# Lamb shielding of the nucleus: limits and scaling

The electrons of a spherical atom or ion reduce an applied magnetic field $B$ to $(1-\sigma)B$ at the nucleus. This page derives the shielding constant $\sigma$, follows it through the limits of nuclear charge, electron number and field strength, and evaluates it for free Na⁺ and Cl⁻.

## Premises

- $N$ electrons of charge $-e$ and mass $m$ obey the nonrelativistic Schrödinger equation around a fixed point nucleus of charge $Ze$. We treat $Z$ as continuous.
- The ground state is bound and has $L=0$; for $N>1$ it is a nondegenerate singlet. We assume this for both ions.
- The field is uniform, static and along $z$, with $\mathbf A=\frac12\mathbf B\times\mathbf r$. The distance from the axis is $\rho=r\sin\theta$. The induced field is not fed back into the Hamiltonian.
- $\sigma$ counts the orbital current alone. Except where a finite field is discussed, it is taken at $B\to0$. One ppm is $10^{-6}$.

## The Larmor current

The field adds $(eB/2m)L_z+(e^2B^2/8m)\sum_i\rho_i^2$ to the orbital Hamiltonian. The first term annihilates an $L=0$ state, so the wavefunction is unchanged to first order in $B$. With electron density $n$, the current is then

$$\mathbf j=-\frac{e^2}{m}\,n\mathbf A=-en\,\boldsymbol\omega_L\times\mathbf r,\qquad \boldsymbol\omega_L=\frac{e\mathbf B}{2m},$$

a rigid rotation at the Larmor frequency. The Biot–Savart law gives the field $(\mu_0/4\pi)\int\mathbf r\times\mathbf j\,r^{-3}d^3r$ at the nucleus. With $\mu_0e^2/4\pi m=\alpha^2a_0$, where $\alpha$ is the fine-structure constant and $a_0$ the Bohr radius,

$$\sigma=\frac{\alpha^2a_0}{2}\int n\,\frac{\sin^2\theta}{r}\,d^3r.\tag{1}$$

For a spherical density $\sin^2\theta$ averages to $2/3$. From here on lengths are in $a_0$ and energies in hartree. Since $\partial H/\partial Z=-\sum_i1/r_i$, the Hellmann–Feynman theorem links the result to the ground-state energy $E$:

$$\sigma=\frac{\alpha^2}{3}S,\qquad S=\sum_i\left\langle\frac1{r_i}\right\rangle=-\left(\frac{\partial E}{\partial Z}\right)_N.\tag{2}$$

This is Lamb's formula.

## Dimensional analysis

The atomic unit of field is $B_0=\hbar/ea_0^2$ = 2.35 × 10⁵ T. Measuring lengths in $a_0/Z$, with $\xi=Zr$, turns the Hamiltonian for $L_z=0$ into

$$\frac{H}{Z^2}=\sum_i\left(-\frac12\nabla_i^2-\frac1{\xi_i}+\frac{\beta^2}{8}\xi_i^2\sin^2\theta_i\right)+\frac1Z\sum_{i<j}\frac1{\xi_{ij}},\qquad\beta=\frac{B}{Z^2B_0}.$$

This operator does not contain $\alpha$, and (1) contains one inverse length. Hence

$$\sigma=\alpha^2Z\,f(1/Z,\,N,\,\beta),$$

and there are three parameters to study. One electron at $\beta=0$ has $\langle1/r\rangle=Z$, so $\sigma=\alpha^2Z/3$. For hydrogen this is 17.75 ppm.

## Nuclear charge at fixed electron number

### Large Z

At $1/Z=0$ the electrons fill the $N$ lowest hydrogenic spin orbitals, with principal quantum numbers $\nu_i$. Their energy is $-CZ^2/2$, where $C=\sum_i\nu_i^{-2}$. For $N=2$ and $N=10$ this state is nondegenerate, and perturbation theory gives

$$E=-\tfrac12CZ^2+GZ+E_2+O(Z^{-1}),\qquad S=CZ-G+O(Z^{-2}).\tag{3}$$

The constant $E_2$ drops out on differentiation, so $S$ has no $1/Z$ term.

$G$ is the mean repulsion in the determinant of unit-charge orbitals. Let $u_a(r)$ be $r$ times the normalised radial function of a closed subshell $a$. Let $D=\sum_a2(2l_a+1)u_a^2$ be the radial density and $Q(r)=\int_0^rD\,dr'$. The direct and exchange terms give

$$G=\int_0^\infty\frac{DQ}{r}\,dr-\sum_{a,b,k}(2l_a+1)(2l_b+1)\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}^2R^k_{ab},\tag{4}$$

$$R^k_{ab}=\iint u_a(r)u_b(r)\,\frac{r_<^k}{r_>^{k+1}}\,u_a(r')u_b(r')\,dr\,dr'.$$

The sum runs over ordered pairs, including $a=b$, and the bracket is a $3j$ symbol. For two electrons $C=2$ and $G=5/8$, so

$$\sigma=\frac{2\alpha^2}{3}\left[Z-\frac5{16}+O(Z^{-2})\right].$$

The first two terms give 95.4 ppm for Li⁺.

### A model for both ions

For $N=18$ the configuration $1s^22s^22p^63s^23p^6$ is degenerate at $1/Z=0$ with configurations containing $3d$ electrons, so the premise of (3) is not met. We therefore assume a *scaled-shell model*: one determinant of hydrogenic orbitals with a common adjustable charge $\zeta$. Its energy is $\frac12C\zeta^2-CZ\zeta+G\zeta$, and at the minimum

$$\zeta=Z-s,\qquad s=\frac GC,\qquad E=-\tfrac12C\zeta^2,\qquad S=CZ-G.\tag{5}$$

For $N=2$ and $N=10$ this reproduces both terms of $S$ in (3).

### Bounds on the true ground state

Let $T$ be the kinetic energy and $W\ge0$ the repulsion, so that $E=T-ZS+W$. The virial theorem $T=-E$ gives $ZS=-2E+W$. The variational principle gives $-2E\ge C\zeta^2$ for $Z>s$, and therefore $ZS\ge C\zeta^2$.

For any charge $Z'$, the repulsion-free problem gives $T-Z'S\ge-CZ'^2/2$. Choosing $Z'=S/C$ yields $S^2\le2CT$. Since also $T=-E\le CZ^2/2$,

$$CZ\left(1-\frac sZ\right)^2\le S\le CZ.\tag{6}$$

Thus $S$ falls short of $CZ$ by a fraction of at most twice $s/Z$, for $N=18$ as well.

The scaled-shell model (5) is compared below with the two bounds (6) as $Z$ varies at fixed $N$ = 10, where $s$ = 2.19, with each divided by the repulsion-free value $CZ$. The model lies between the bounds, which close in on it as $Z$ grows. At Na⁺ they confine the true $S/CZ$ to the range from 0.64 to 1, and the model gives 0.80.

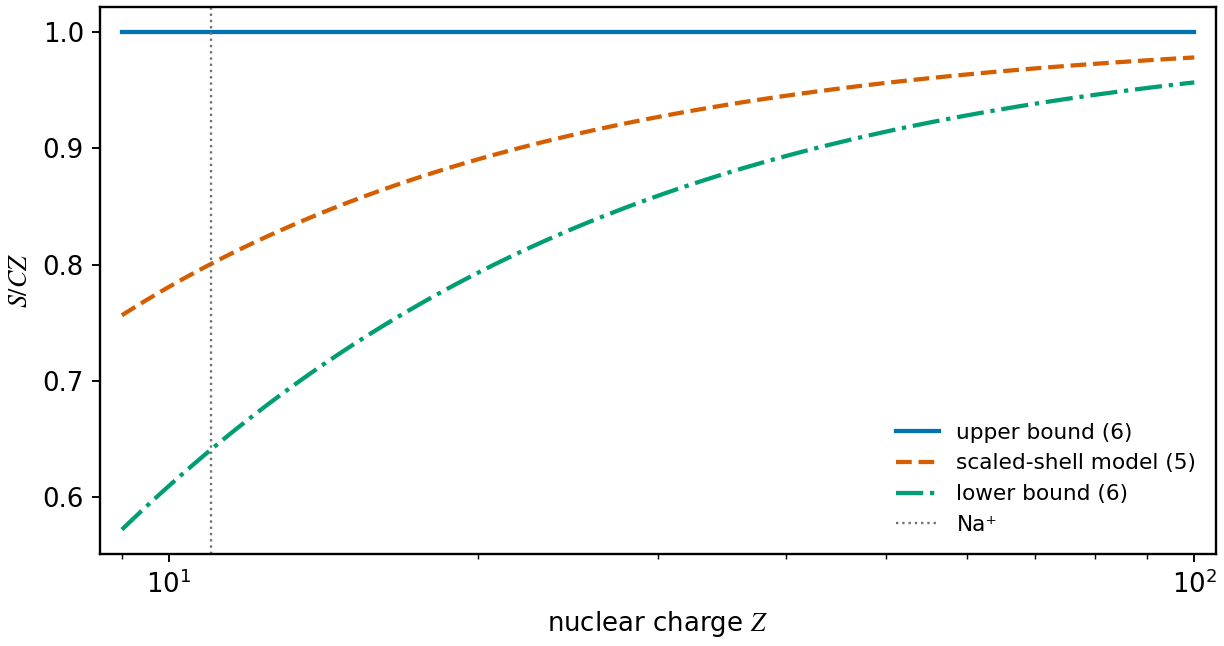

### Small Z

The correction in (5) has relative size $s/Z$, so the crossover scale is $Z=s$, where the model's orbitals expand without limit. For two electrons the model reaches the ionisation threshold first: its energy $-(Z-5/16)^2$ equals the one-electron energy $-Z^2/2$ at $Z=5/[16(1-1/\sqrt2)]$ = 1.067. The trial state therefore proves binding for Li⁺ and leaves it undecided for H⁻.

## Many electrons

### Shell correction

A full shell holds $2\nu^2$ electrons and raises $C$ by two, whatever its size. With $\nu_F$ full shells, $C=2\nu_F$ and $N=\nu_F(\nu_F+1)(2\nu_F+1)/3$, so $12N=(C+1)^3-(C+1)$. Inverting at large $N$ gives, without repulsion,

$$S=Z\left[(12N)^{1/3}-1+\tfrac13(12N)^{-1/3}+\dots\right].\tag{7}$$

The leading correction is the *shell term* $-Z$, of relative size $(12N)^{-1/3}$.

### Repulsion correction

For $1\ll N\ll Z$ we take the Thomas–Fermi density in the bare nuclear potential,

$$n=\frac{1}{3\pi^2}\left[2Z\left(\frac1r-\frac1{r_0}\right)\right]^{3/2},\qquad r<r_0.$$

Normalisation fixes $r_0=(12N)^{2/3}/2Z$. In $y=r/r_0$ the radial distribution is $(16/\pi)\,y^{1/2}(1-y)^{3/2}$, with $\langle1/y\rangle=6$. Hence $S=6N/r_0=Z(12N)^{1/3}$, the first term of (7).

The direct integral in (4), evaluated with this density, gives the repulsion energy $(3-256/15\pi^2)N^2/r_0$. It is proportional to $Z$, so (2) gives, to first order in $N/Z$,

$$S=Z(12N)^{1/3}\left(1-\eta\frac NZ\right),\qquad\eta=\frac12-\frac{128}{45\pi^2}.\tag{8}$$

Numerically $\eta$ = 0.212, so this correction stays below a quarter for $N\le Z$. It equals the shell term at the crossover charge

$$Z_\times=\eta N(12N)^{1/3}.$$

Above $Z_\times$ the shell term is the larger correction, and below it the repulsion is.

### The neutral atom

At $N=Z$ we solve the Thomas–Fermi model self-consistently. Write the electrostatic potential as $\phi=Z\chi(x)/r$, with $x=r/\ell$ and $\ell=\frac12(3\pi/4)^{2/3}Z^{-1/3}$. Poisson's equation with $n=(2\phi)^{3/2}/3\pi^2$ becomes

$$\chi''=\chi^{3/2}x^{-1/2},\qquad\chi(0)=1,\qquad\chi(\infty)=0.$$

Near the nucleus $\phi\to Z/r-Zw/\ell$, where $w=-\chi'(0)$. The constant is the electrons' potential $-S$, so $S=Zw/\ell$.

To find $w$, substitute $t=(x^3\chi/144)^{1/6}$ and $v=-(16/3)^{1/3}\chi^{-4/3}\chi'$:

$$\frac{dv}{dt}=\frac{8(tv^2-1)}{1-t^2v},\qquad\frac{dt}{d\ln x}=\frac t2(1-t^2v).$$

The tail $\chi\to144/x^3$ is the point $t=v=1$, where l'Hôpital's rule gives the slopes $dv/dt=-9\pm\sqrt{73}$. The upper sign belongs to the branch that approaches this point as $x$ grows. Integrating it numerically back to $t=0$ gives $w=(3/16)^{1/3}v(0)$ = 1.588. Therefore

$$S=cZ^{4/3},\qquad c=2w\left(\frac4{3\pi}\right)^{2/3},\tag{9}$$

with $c$ = 1.794 and $\sigma/Z^{4/3}$ = 3.18 × 10⁻⁵. Setting $N=Z$ in (8) gives the coefficient 1.805, within one percent of $c$.

If we assume that the shell term carries over unchanged to the neutral atom, then

$$S=cZ^{4/3}-Z.\tag{10}$$

Its relative size $1/(cZ^{1/3})$ decays slowly: it is 25% at $Z$ = 11 and 13% at $Z$ = 83.

## Field strength

This section treats one electron, with lengths in $a_0/Z$. The lowest state with $L_z=0$ is real at any field, so (1) continues to hold and reads $\sigma=\frac12\alpha^2Z\langle\sin^2\theta/\xi\rangle$.

### Weak field

Write $\psi=\psi_0(1+\beta^2F)$ with $\psi_0\propto e^{-\xi}$. The first-order shift of $E/Z^2$ is $\beta^2/4$, and $F$ obeys

$$-\tfrac12\nabla^2F+\frac{\partial F}{\partial\xi}=\tfrac14-\tfrac18\xi^2\sin^2\theta.$$

With the Legendre polynomial $P_2$, the solution with $\langle F\rangle=0$ is

$$F=\tfrac1{72}\left[33-6\xi^2-2\xi^3+(3\xi^2+2\xi^3)P_2(\cos\theta)\right].$$

The relative change of $\sigma$ is $3\beta^2\langle F\sin^2\theta/\xi\rangle$, averaged in $\psi_0$. The spherical compression contributes $\beta^2/2$ and the quadrupolar distortion $-7\beta^2/120$, so

$$\sigma=\frac{\alpha^2Z}{3}\left[1+\frac{53}{120}\beta^2+O(\beta^4)\right].\tag{11}$$

The two terms are equal at $\beta$ = 1.50, which puts the crossover at $B/Z^2$ = 3.54 × 10⁵ T.

### Strong field

For $\beta\gg1$ we assume the trial state $\psi\propto e^{-\beta\rho^2/4}e^{-\kappa|z|}$, a lowest Landau orbital bound along the field, with $\kappa^2\ll\beta$. At fixed $\rho$, the $z$ average of $1/\xi$ is $-2\kappa[\ln(\kappa\rho)+\gamma]$ to leading order in $\kappa\rho$, where $\gamma$ is Euler's constant. The transverse average is $\langle\ln\rho\rangle=\frac12[\ln(2/\beta)-\gamma]$. The energy above the Landau level is then

$$\frac{\kappa^2}{2}-\kappa\left[\ln\frac{\beta}{2\kappa^2}-\gamma\right],$$

which is least at $\kappa=\ln(\beta/2\kappa^2)-\gamma-2$. This root satisfies $\kappa^2\ll\beta$ at large $\beta$.

The kernel $\sin^2\theta/\xi=\rho^2/(\rho^2+z^2)^{3/2}$ has width $\rho$ in $z$, and its integral over $z$ equals two. It therefore samples the longitudinal density at $z=0$, which is $\kappa$. For this trial state

$$\sigma\simeq\alpha^2Z\kappa=\alpha^2Z\left[\ln\beta-2\ln\ln\beta+O(1)\right].$$

The quadratic growth of (11) gives way to logarithmic growth.

## Numbers for Na⁺ and Cl⁻

Equations (4) and (5) give the parameters below.

| Quantity | Na⁺ | Cl⁻ |
|---|---|---|
| $Z$, $N$ | 11, 10 | 17, 18 |
| $C$ | 4 | 44/9 |
| $G$ | 8.771 | 17.98 |
| $s$ | 2.19 | 3.68 |
| $s/Z$ | 0.199 | 0.216 |
| $s/N$ | 0.219 | 0.204 |
| $Z_\times$ | 10.4 | 22.9 |

Both ions have $s/Z$ of about a fifth, and $s/N$ lies within a tenth of the large-$N$ value $\eta$. Na⁺ sits just above the crossover $Z_\times$ and Cl⁻ below it. In both, the shell and repulsion corrections agree within a factor of 3/2, so they have to be kept together.

Thomas–Fermi theory binds at most $Z$ electrons (Lieb–Simon theorem) and has no solution for Cl⁻. Its rows below refer to neutral atoms of the same $Z$.

| $\sigma$ in ppm | Na⁺ | Cl⁻ |
|---|---|---|
| Lower bound (6) | 501 | 906 |
| **Scaled-shell model (5)** | **625** | **1156** |
| Upper bound (6) | 781 | 1475 |
| Neutral Thomas–Fermi (9) | 779 | 1392 |
| With shell term (10) | 584 | 1090 |

The bounds apply to the true ground states under our premises; the other rows are model values. Equation (9) exceeds the scaled-shell value by 25% for Na⁺ and 20% for Cl⁻. With the shell term it falls below that value by 6.7% and 5.7%.

In the scaled-shell model the $1s$ pair supplies the fraction $2/C$ of the shielding, which is 1/2 in Na⁺ and 9/22 in Cl⁻. The ratio of the two shieldings is 1.85, compared with 1.79 from $Z^{4/3}$ scaling.

In an applied field of 10 T, the model's opposing field at the nucleus is 6.25 mT for Na⁺ and 11.6 mT for Cl⁻. For one-electron ions with the same nuclei, the relative correction in (11) at this field is 5.5 × 10⁻¹⁴ and 9.6 × 10⁻¹⁵, respectively.